# Margin comments on the path of an unevenly fed silver strip

**The line under comment.** A rigid catalyst strip of width $b$ sinks into the substrate that dissolves beneath it. Its two edges advance normal to the strip at steady speeds $v_1$ and $v_2$, both non-negative and unequal. The midpoint of the strip then follows a circular arc of radius

$$R_c=\frac{b\,(v_1+v_2)}{2\,|v_1-v_2|}.$$

**The question.** A silver strip 1 µm wide has better reactant access at edge 1 than at edge 2. One condition is changed at a time: width, reactant concentration, surface rate constant, stirring, access at one edge, temperature. Which way does $R_c$ move, and how far?

## Comments on the derivation

**At "rigid".** Take the plane of the cross-section, with $x$ along the original surface and $z$ pointing into the substrate. The strip starts on the $x$ axis, with edge 1 at $x=-b/2$ and edge 2 at $x=+b/2$. Let $\theta$ be the angle by which the direction of advance has tilted from $+z$ towards $+x$. The unit vectors along the strip (from edge 1 to edge 2) and along the advance are, in components $(x,z)$,

$$\mathbf e=(\cos\theta,-\sin\theta),\qquad \mathbf n=(\sin\theta,\cos\theta).$$

Rigidity means $\mathbf r_2-\mathbf r_1=b\,\mathbf e$ with constant $b$. Since $d\mathbf e/dt=-\dot\theta\,\mathbf n$, the time derivative reads $(v_2-v_1)\mathbf n=-b\dot\theta\,\mathbf n$, so

$$\dot\theta=\frac{v_1-v_2}{b}.$$

For $v_1>v_2$ the angle grows, and the path bends towards edge 2, the slower one.

**At "normal to the strip".** Rigidity forces both edges to share the same velocity component along $\mathbf e$, but it doesn't set that component. The word "normal" sets it to zero: the strip doesn't slide sideways. The midpoint velocity is then the average of the edge velocities, $\tfrac12(v_1+v_2)\mathbf n$.

**At "circular".** With steady speeds, $\theta=\dot\theta t$. Integration of the midpoint velocity from the origin gives, for $v_1>v_2$,

$$x=R_c(1-\cos\theta),\qquad z=R_c\sin\theta .$$

This is a circle about the point $(R_c,0)$, and $R_c$ is the midpoint speed divided by $\dot\theta$, which is the stated result.

**At "steady".** Steadiness is sufficient, but a weaker premise does as well. The tilt per path length $\ell$ of the midpoint is

$$\frac{d\theta}{d\ell}=\frac{2(v_1-v_2)}{b(v_1+v_2)}.$$

If both speeds vary in time by a common positive factor, that factor cancels and the arc is the same.

**At "radius".** $R_c$ belongs to the midpoint. The edges run on concentric circles of radii $R_c+b/2$ (faster edge) and $R_c-b/2$ (slower edge). If the slower edge stands still, its radius is zero and $R_c=b/2$. This is the smallest radius for non-negative speeds, because then $|v_1-v_2|\le v_1+v_2$.

**A reading aid.** For $v_1>v_2$, put $\rho=v_1/v_2$. Then

$$\frac{R_c}{b}=\frac12\,\frac{\rho+1}{\rho-1},$$

which falls as $\rho$ rises. To predict the sign of a response, ask what happens to the width and to the ratio of the speeds.

## Comment on where the two speeds come from

"Unequal access" needs a model before it can answer questions about stirring or concentration. Let the reactant have concentration $c_0$ in the bulk liquid and $c_i$ at edge $i$. Let the surface reaction be first order with one rate constant $k$ for both edges, and let supply to edge $i$ have its own transfer coefficient $h_i$, without exchange between the edges. If $\Omega$ is the substrate volume removed per mole of reactant, steady state requires

$$v_i=\Omega k c_i=\Omega h_i(c_0-c_i).$$

Define the speeds $w_s=\Omega k c_0$ and $w_i=\Omega h_i c_0$. Elimination of $c_i$ gives

$$\frac1{v_i}=\frac1{w_s}+\frac1{w_i}.$$

The surface step and the supply step act as resistances in series. Since $(v_1+v_2)/(v_1-v_2)=(1/v_2+1/v_1)/(1/v_2-1/v_1)$, the radius becomes

$$R_c=\frac{b}{2\,|w_1-w_2|}\left(w_1+w_2+\frac{2w_1w_2}{w_s}\right).$$

**Reference case.** The model takes the assumed values $w_s=$ 24 nm/s, $w_1=$ 12 nm/s and $w_2=$ 8 nm/s. The edge speeds are $v_1=$ 8 nm/s and $v_2=$ 6 nm/s, so $R_c=$ 3.50 µm. After 300 s the midpoint has travelled 2.10 µm along its arc. It lies 1.98 µm deep and has drifted 0.611 µm towards the side of edge 2. All radii below are results of this model.

## Comments on the responses

Unless a comment says otherwise, every other parameter keeps its reference value.

**1. The strip is made twice as wide.**

*Reasoning.* The transfer coefficients are held fixed, so the edge speeds stay the same. The same speed difference now acts across twice the width and turns the strip half as fast, while the midpoint speed is unchanged. The radius must double.

*Calculation.* $R_c=$ 7 µm.

**2. The bulk concentration is doubled.**

*Reasoning.* $w_s$, $w_1$ and $w_2$ each contain one factor $c_0$, so both edge speeds double. Their ratio, and with it the radius, stays put. The strip covers the same arc in half the time.

*Calculation.* $R_c=$ 3.50 µm, while the turn rate rises from 0.00200 to 0.00400 rad/s.

**3. The surface rate constant is halved.**

*Reasoning.* A slower surface step adds the same resistance to both edges. An equal addition brings two unequal resistances closer in ratio, so $\rho$ falls towards 1 and the path straightens. Etching slows, yet the radius grows.

*Calculation.* In the last formula the term with $1/w_s$ doubles, and $R_c=$ 4.50 µm. In the opposite direction, $k\to\infty$ removes that term and leaves the lower bound $b(w_1+w_2)/(2|w_1-w_2|)=$ 2.50 µm for this pair of supplies.

**4. Stirring doubles both transfer coefficients.**

*Reasoning.* The supply resistances, which carry the whole difference between the edges, are halved. The common surface resistance stays. So $\rho$ again falls towards 1 and the radius grows.

*Calculation.* $R_c=$ 4.50 µm, the same as in comment 3. The radius depends on the ratios $w_i/w_s$, and halving $k$ or doubling both $h_i$ changes these ratios alike. The speeds tell the two cases apart: the midpoint moves at 5.40 nm/s with the slower reaction and at 10.8 nm/s with the stronger stirring, against 7 nm/s in the reference case.

**5. Access improves at the starved edge.** Let $h_2$ be multiplied by 1.25.

*Reasoning.* Edge 2 speeds up while edge 1 keeps its speed. The sum $v_1+v_2$ grows and the difference shrinks, so both changes enlarge the radius.

*Calculation.* $R_c=$ 8 µm, a rise of 129 %. A linear estimate falls short here. For $v_1>v_2$, differentiation of the result gives

$$\frac{v_2}{R_c}\frac{\partial R_c}{\partial v_2}=\frac{2v_1v_2}{v_1^2-v_2^2},\qquad \frac{h_2}{v_2}\frac{\partial v_2}{\partial h_2}=\frac{w_s}{w_s+w_2}.$$

The product of the two factors is 2.57, which predicts a rise of 64.3 %. The full result is larger because the denominator $v_1-v_2$ keeps shrinking during the change.

**6. Access improves at the favoured edge instead.** Let $h_1$ be multiplied by 1.25, with $h_2$ back at its reference value.

*Reasoning.* Now $\rho$ moves away from 1. The sum of the speeds grows, but the reading aid shows that the ratio decides: the radius falls.

*Calculation.* $R_c=$ 2.36 µm, a change of −32.7 %. The same factor applied to the other edge produced a larger change of the opposite sign.

**7. Access at the starved edge improves much further.** Let $h_2$ be multiplied by 1.75.

*Reasoning.* As $h_2$ rises, the radius first grows without bound. At $h_2=h_1$, reached when the factor is 1.50, the path is straight. Beyond that point edge 2 is the faster one, and the path bends towards edge 1. The absolute value in $R_c$ hides this reversal, but the sign of $\dot\theta$ shows it.

*Calculation.* $R_c=$ 10 µm, with the centre of the circle now on the side of edge 1.

The curvature passes smoothly through zero as $h_2$ rises, whereas it only grows as $h_1$ rises. Plotted is the signed curvature $d\theta/d\ell$, whose magnitude is $1/R_c$ and which is positive for a bend towards edge 2, against the factor on one transfer coefficient. The width $b=$ 1 µm and $w_s=$ 24 nm/s are held fixed, and the supply speed that is not varied keeps its reference value, $w_1=$ 12 nm/s or $w_2=$ 8 nm/s.

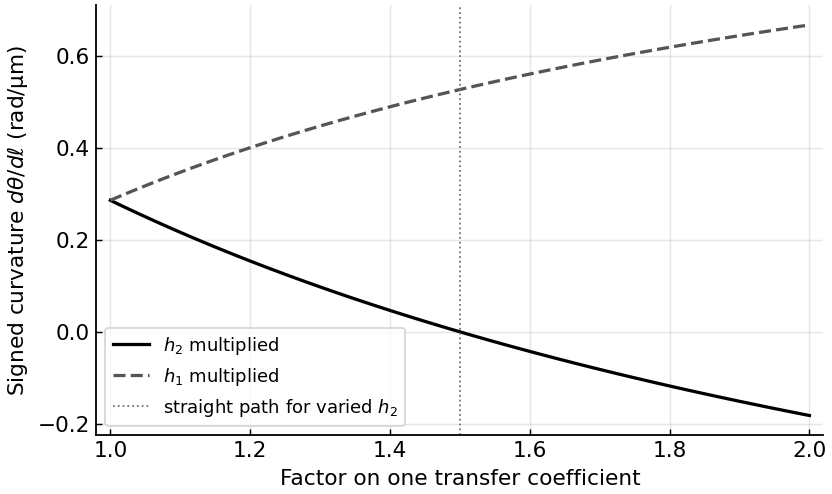

**8. The bath is warmed by 20 K from 293 K.** Suppose that warming multiplies $k$, $h_1$ and $h_2$ by one common factor at fixed $c_0$ and $\Omega$, and that the silver expands freely with a constant coefficient.

*Reasoning.* Both speeds change by the common factor, so their ratio is unchanged. What remains is the width: the strip expands, and the radius grows in the same proportion.

*Calculation.* With the linear expansion coefficient 18.9 ppm/K of silver (compiled value at 293 K, Kaye and Laby Online, NPL), $R_c$ grows by 1.32 nm. To first order, an increase of $v_2$ alone by 6.61 × 10⁻⁴ nm/s in the unwarmed reference case would give the same growth.

## The responses side by side

| Change | $R_c$, µm | Turn rate, rad/s | Bends towards |
|---|---|---|---|
| Reference | 3.50 | 0.00200 | edge 2 |
| $b$ doubled | 7 | 0.00100 | edge 2 |
| $c_0$ doubled | 3.50 | 0.00400 | edge 2 |
| $k$ halved | 4.50 | 0.00120 | edge 2 |
| $h_1$ and $h_2$ doubled | 4.50 | 0.00240 | edge 2 |
| $h_2$ times 1.25 | 8 | 9.41 × 10⁻⁴ | edge 2 |
| $h_1$ times 1.25 | 2.36 | 0.00323 | edge 2 |
| $h_2$ times 1.75 | 10 | 8.42 × 10⁻⁴ | edge 1 |

The turn rates are magnitudes. Comparing the rows for $c_0$ and for stirring shows that a faster turn doesn't imply a tighter arc: in both the strip turns faster than in the reference case, yet the radius is unchanged in one and larger in the other.